Tunnelling from discrete reactant levels and the low-temperature plateau

Premises and conventions

A particle of mass m moves along a coordinate x in a smooth potential V(x). The reactant is a well with its minimum at x = 0, where V = 0 and the curvature is mω₀². The potential confines the particle on the left. On the right, a barrier of height V_b separates the well from the product. At an energy 0 < E < V_b there are three turning points x₁ < x₂ < x₃, with the well between x₁ and x₂ and the barrier between x₂ and x₃. Energies are measured from the well bottom, and β = 1/(k_BT).

The derivation rests on four premises.

(a) The motion is treated in the leading semiclassical (WKB) approximation.
(b) The barrier's transmission probability P is small at each level, so the levels are calculated as if the well were closed.
(c) A particle that has crossed the barrier does not return.
(d) A heat bath moves population among the levels much faster than any level decays. It maintains Boltzmann ratios and leaves the energies and transmission probabilities unchanged.

Step 1. The level spacing is a clock

With momentum p = √[2(E − V)m], the Bohr–Sommerfeld rule fixes the levels Eₙ:

S(Eₙ) = 2πħ(n + 1/2), where S(E) = 2∫ p dx from x₁ to x₂ and n = 0, 1, 2, …  (1)

Predict: S is an action, so dS/dE is a time. Which time is it?

The moving limits contribute nothing to the derivative, because p vanishes at both. Inside the integral, ∂p/∂E = m/p = 1/v, where v is the speed. Hence dS/dE = 2∫dx/v = τ, the period of one round trip in the well. Treat n as continuous and differentiate (1) to get τ dEₙ/dn = 2πħ, or

1/τ(Eₙ) = (1/(2πħ)) dEₙ/dn.  (2)

For a harmonic well τ = 2π/ω₀, and (2) returns the spacing ħω₀.

Step 2. The decay rate of one level

Predict: the particle turns round twice in each period. Does it strike the barrier at the rate 1/τ or 2/τ?

Inside the well the WKB wavefunction is ψ = 2(A/√v) cos φ, where the phase obeys dφ/dx = p/ħ. This is the sum of two travelling waves of amplitude A/√v, each carrying a flux |A|². Under (a), cos²φ is replaced by its mean of 1/2 in the normalisation integral:

1 = 2|A|² ∫dx/v = |A|²τ.

The wave moving towards the barrier therefore carries the flux 1/τ. The other turn takes place at the confining wall.

Under (a) and (b), the transmitted fraction of this flux is the WKB probability

P(E) = exp(−2θ), where θ = (1/ħ)∫ √[2(V − E)m] dx from x₂ to x₃.  (3)

By (c) the transmitted flux is lost for good, so the population of level n decays with the rate constant Γₙ = P(Eₙ)/τ(Eₙ). Inserting (2) gives

Γₙ = (1/(2πħ)) (dEₙ/dn) P(Eₙ).  (4)

Step 3. The thermal rate constant

Predict: each level has its own Γₙ. Does the total population N decay as one exponential or as several?

Transfers between levels conserve N, so dN/dt = −Σ ΓₙNₙ, where Nₙ is the population of level n. Premise (d) sets Nₙ = N exp(−βEₙ)/Q, with Q = Σ exp(−βEₙ) summed over the levels of the well. Then dN/dt = −kN, which describes a single exponential with

k(T) = (1/Q) Σ Γₙ exp(−βEₙ).  (5)

Step 4. The plateau

Predict: both the sum in (5) and Q vanish as T → 0. What happens to their ratio?

Define the excitation energies Δₙ = Eₙ − E₀, the weights wₙ = exp(−βΔₙ) and the rate ratios rₙ = Γₙ/Γ₀, so that w₀ = r₀ = 1. The common factor exp(−βE₀) cancels, leaving

k/Γ₀ = Σ rₙwₙ / Σ wₙ, or k/Γ₀ − 1 = Σ (rₙ − 1)wₙ / Σ wₙ.  (6)

The sums are finite, and each wₙ with n ≥ 1 vanishes as T → 0. Thus k tends to Γ₀, the tunnelling rate of the ground level. This limit is the plateau.

Predict: what does the slope of an Arrhenius plot do there?

The activation energy is defined by Eₐ = −d ln k/dβ. Since dwₙ/dβ = −Δₙwₙ, differentiating the logarithm of the first form of (6) gives

Eₐ = Σ Δₙrₙwₙ / Σ rₙwₙ − Σ Δₙwₙ / Σ wₙ.  (7)

The first term is the mean excitation energy of the particles that react, and the second is that of all particles in the well. As T → 0 both denominators tend to 1, and w₁ outlasts the higher weights. To leading order,

Eₐ ≈ (r₁ − 1)Δ₁ exp(−βΔ₁) → 0.

The Arrhenius plot becomes horizontal.

Step 5. Where the plateau ends

Assume that each excited level decays faster than the ground level, so rₙ > 1 for n ≥ 1.

Predict: is k_BT ≪ Δ₁ enough to put the system on the plateau?

It is not, because level n enters the numerator of (6) through the product rₙwₙ, and a large rₙ can offset a small population. Level n carries as much flux as the ground level when rₙwₙ = 1, which happens at

Tₙ = Δₙ/(k_B ln rₙ).

Let T* be the lowest of these temperatures, and let β* = 1/(k_BT*). Then ln rₙ ≤ β*Δₙ for every n ≥ 1. In the second form of (6) the denominator is at least 1 and rₙ − 1 < rₙ, so

0 ≤ k/Γ₀ − 1 ≤ Σ exp[−(β − β*)Δₙ], summed over n ≥ 1.  (8)

The rate is on the plateau when T lies far enough below T* to make this sum small. If level 1 is the first to catch up, then T* = T₁. If the two lowest levels are also harmonic, Δ₁ = ħω₀ and

k_BT* = ħω₀/ln(Γ₁/Γ₀).  (9)

At T₁ the two lowest levels alone give k/Γ₀ = 2r₁/(r₁ + 1), so their rate approaches twice Γ₀ for large r₁. So T* marks a crossover at which the rate has already risen above Γ₀.

Step 6. Recovering transition-state theory

Now suppose that the terms of (5) change little from one n to the next. Each term can then be replaced by an integral from n − 1/2 to n + 1/2. By (1), the lower end n = −1/2 corresponds to E = 0.

Predict: what does the factor dEₙ/dn do when the variable is changed from n to E?

It is the Jacobian of that change, (dEₙ/dn) dn = dE. The level spacing drops out of the integrand:

k → (1/(2πħQ)) ∫ P(E) exp(−βE) dE from 0 to V_b.

To include energies near and above the top, add the premise that the incoming flux is thermal there too and that a fraction P(E) of it escapes, with P no longer required to be small. Above the barrier a phase-space cell has the weight exp(−βE) dx dp/(2πħQ). Its flux contains v dp = dE, so the same integrand continues beyond V_b. Call this extra part k_over. The total is

k + k_over → (1/(2πħQ)) ∫ P(E) exp(−βE) dE from 0 to ∞.  (10)

Transition-state theory takes P = 0 below V_b and P = 1 above it. With this step function, (10) becomes

k_TST = [k_BT/(2πħQ)] exp(−βV_b).

Dividing (10) by k_TST gives

k + k_over → κ k_TST, where κ = β exp(βV_b) ∫ P(E) exp(−βE) dE from 0 to ∞.  (11)

This is transition-state theory with the tunnelling correction κ. Because P ≤ 1, we have k_over ≤ k_TST. Because Q ≥ exp(−βE₀) and V_b > E₀, k_TST vanishes as T → 0. The flux over the barrier therefore leaves the limit Γ₀ unchanged.

Predict: does κ k_TST also tend to Γ₀?

Suppose that P(E) ≥ P(0) at all energies. Replacing P(E) by P(0) in (10) and writing Q = exp(−βE₀) Σ wₙ gives

κ k_TST ≥ P(0) k_BT exp(βE₀)/(2πħ Σ wₙ).  (12)

The right side grows without limit as T → 0. The integral assigns population to energies below E₀, where the well has no level, so the plateau requires the discrete sum.

Numerical illustration: a model for cis formic acid in solid N₂

Let x describe the rotation of the O–H group that takes the cis conformer to the trans conformer, and let the N₂ solid be the bath of premise (d), at 8 to 30 K. Assume the cubic potential

V = V_b(3y² − 2y³), with y = x/x_b,

whose barrier top lies at x_b. The assumed parameters are ħω₀ = 60 meV and V_b = 390 meV. All results below belong to this model, not to the real molecule in its matrix.

The curvature at the minimum gives mω₀² = 6V_b/x_b², which eliminates m and x_b. Put ε = E/V_b and λ = V_b/(ħω₀) = 6.5. The action, period and barrier integral become

S/(2πħ) = (2√3 λ/π) ∫ √(ε − 3y² + 2y³) dy across the well,
ω₀τ = 2√3 ∫ dy/√(ε − 3y² + 2y³) across the well,
θ = 2√3 λ ∫ √(3y² − 2y³ − ε) dy across the barrier.

The first integral at ε = 1 and the third at ε = 0 both equal I = 3√3/5. Hence P(0) = exp(−4√3 λI), and the levels must satisfy n + 1/2 < 2√3 λI/π = 7.45. The well holds seven levels. Solving (1) numerically and applying (3) and (4) gives:

n | Eₙ (meV) | P(Eₙ) | Γₙ (s⁻¹) | Tₙ (K)
0 | 29.8 | 5.77 × 10⁻¹⁹ | 8.28 × 10⁻⁶ | not defined
1 | 88.5 | 1.52 × 10⁻¹⁵ | 0.0213 | 86.6
2 | 146 | 1.72 × 10⁻¹² | 23.4 | 90.4
3 | 201 | 1.11 × 10⁻⁹ | 1.46 × 10⁴ | 93.3
4 | 254 | 4.52 × 10⁻⁷ | 5.69 × 10⁶ | 95.6
5 | 305 | 1.17 × 10⁻⁴ | 1.39 × 10⁹ | 97.5
6 | 352 | 0.0183 | 1.98 × 10¹¹ | 99.2

Level 1 catches up first. With Δ₁ = 58.6 meV and r₁ = 2570, the crossover is at T* = 86.6 K, where the full sum gives k = 2.80 Γ₀. The harmonic form (9) gives 88.7 K.

Predict: by how much does k change between 8 and 30 K?

Equations (6), (7) and (12) give:

T (K) | k/Γ₀ − 1 | Eₐ (meV) | lower bound on κ k_TST/Γ₀
8 | 2.9 × 10⁻³⁴ | 1.7 × 10⁻³² | 6.0 × 10¹⁴
15 | 5.1 × 10⁻¹⁷ | 3.0 × 10⁻¹⁵ | 1.9 × 10⁶
30 | 3.6 × 10⁻⁷ | 2.1 × 10⁻⁵ | 37

The continuum formula overestimates the rate at all three temperatures. The flux over the barrier adds at most k_TST = 2.0 × 10⁻⁴⁹ s⁻¹ at 30 K. The bound (8) increases with T and reaches 3.6 × 10⁻⁷ at 30 K, so k differs from Γ₀ by less than one part in a million throughout the range. From 8 to 30 K the model cis conformer decays on the plateau, with k ≈ Γ₀ = 8.28 × 10⁻⁶ s⁻¹ and a lifetime of 1.21 × 10⁵ s.

The plot below shows k/Γ₀ from (6) in Arrhenius form for ħω₀ = 60 meV and V_b = 390 meV, together with the lower bound (12) on the continuum result. Above T* = 86.6 K the sum over all seven levels rises much faster than the rate of the two lowest levels alone, while below T* both flatten onto the plateau k = Γ₀. The continuum bound has no plateau: on cooling it crosses Γ₀ and keeps growing.

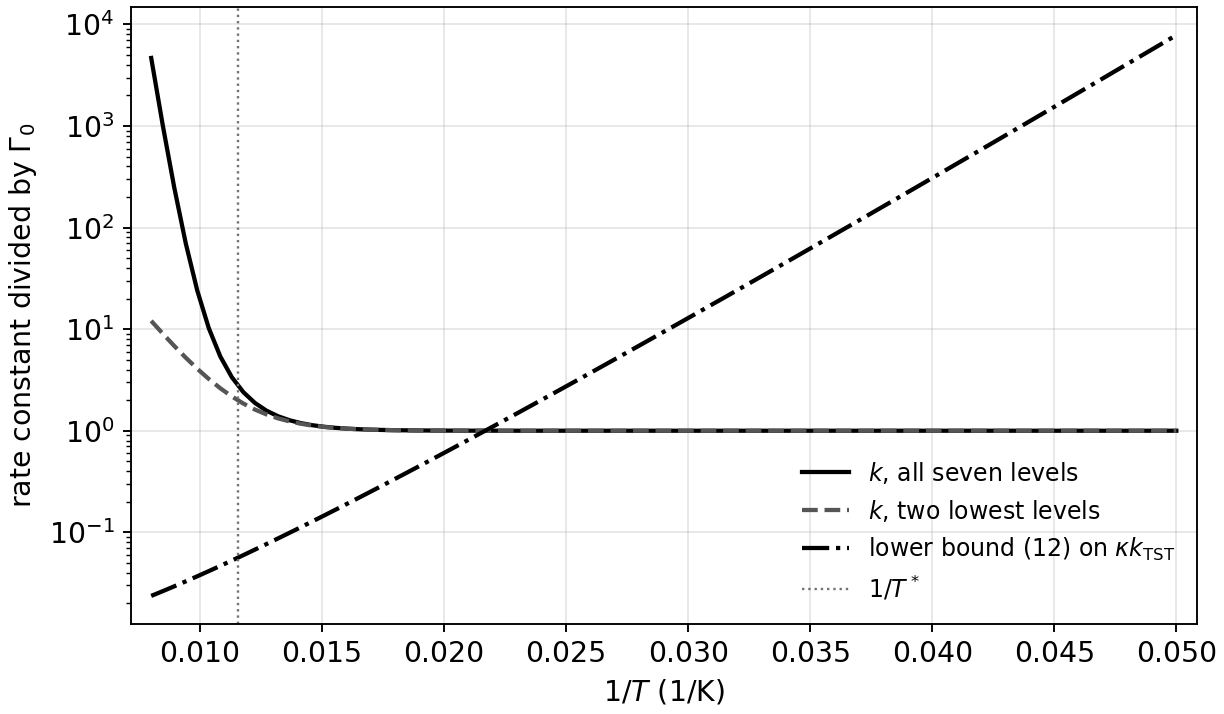

